# Interpolating the gaps and electron mass of an alloy

We have a model alloy of two semiconductors, A and B, with a fraction $x$ of B. For each gap we know the end values, $E_A$ and $E_B$. To fill in the rest, we draw a straight line between them and subtract a sag:

$$E(x)=(1-x)E_A+xE_B-C\,x(1-x)$$

The setting is $C$, the bowing parameter. Panel (b) shows what it does: it stretches the sag vertically, while the peak stays at $x=0.5$.

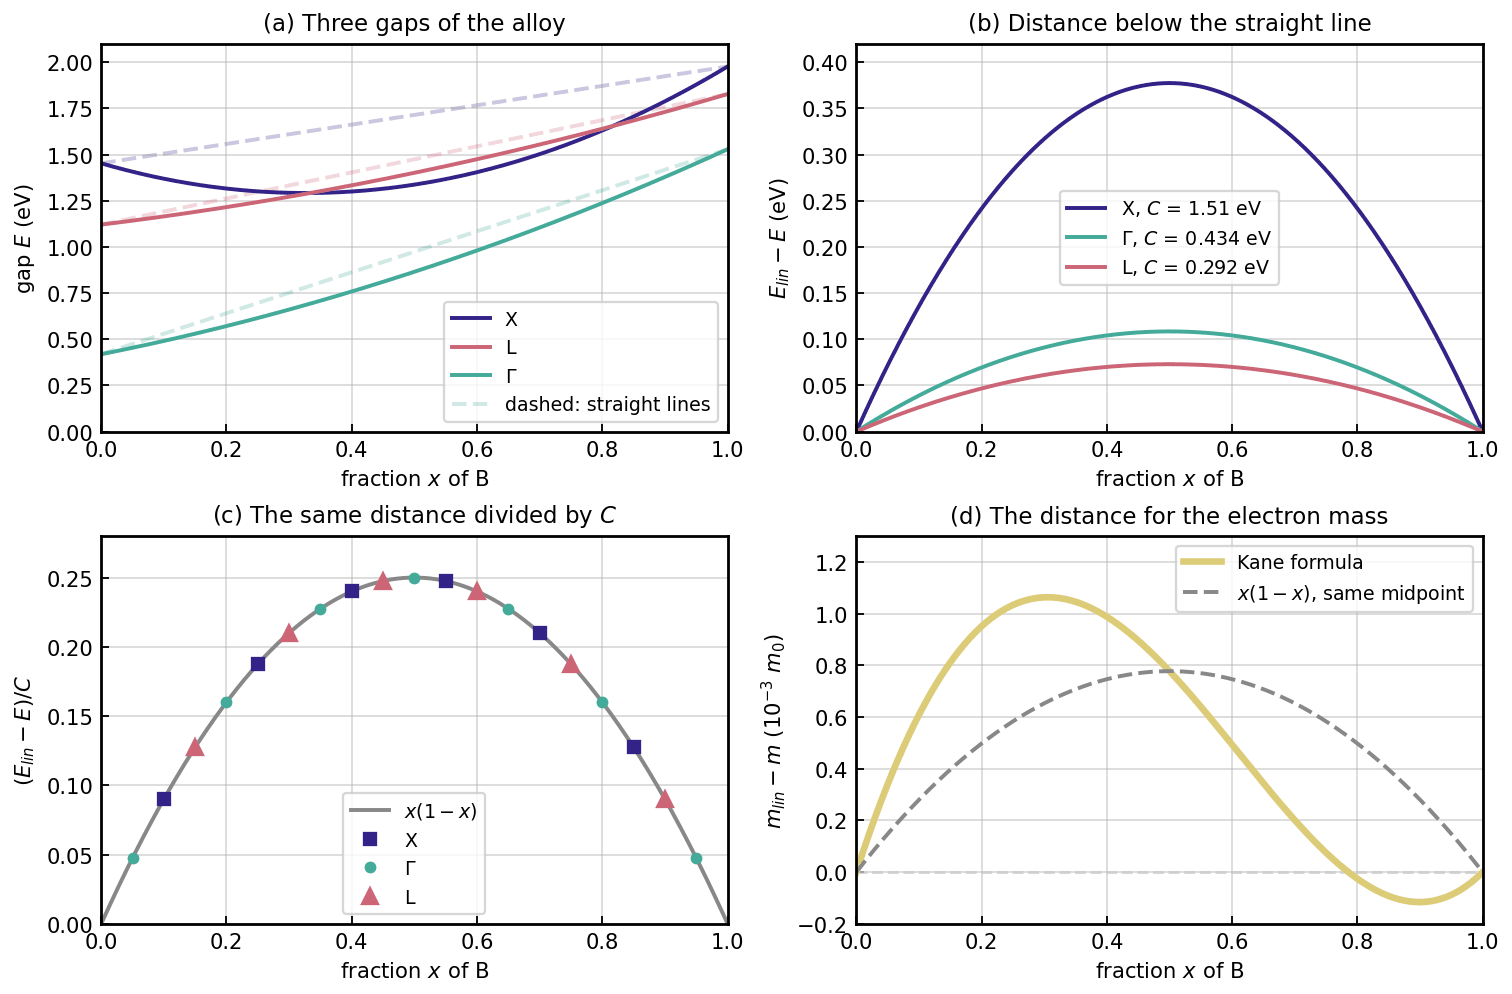

Now follow the solid dark blue X curve in panel (a). Find its lowest point, and compare that position with the peak in (b). They differ because the straight line is climbing, by about 0.52 eV from end to end. At the minimum, the slope of the sag must cancel that climb:

$$C(1-2x)=E_B-E_A$$

With $C=1.51$ eV, this gives $x\approx0.33$. So a rising gap dips first only if $C$ exceeds its total rise. Read the rise of the teal Γ curve, take its $C$ from the legend in (b), and you have the reason it never turns.

Could the electron mass at Γ have a bowing parameter too? In panel (d), the yellow curve comes from the Kane formula, which computes the mass from the already bowed gap and spin-orbit splitting. Let's extract a mass bowing from it, in units of $10^{-3}$ free-electron masses $m_0$. At the midpoint, $0.78/0.25\approx3.1$. At $x=0.2$, $0.95/0.16\approx5.9$. Now try $x=0.9$, and watch which side of zero you are on.

No constant can produce that, since $x(1-x)$ keeps one sign. The order of operations matters: bow the gap first, then compute the mass. How much does it matter here? The yellow peak is about $0.001\,m_0$, roughly 3% of the mass at that composition. For a quick estimate, the straight line will do.

Cost: a run of the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
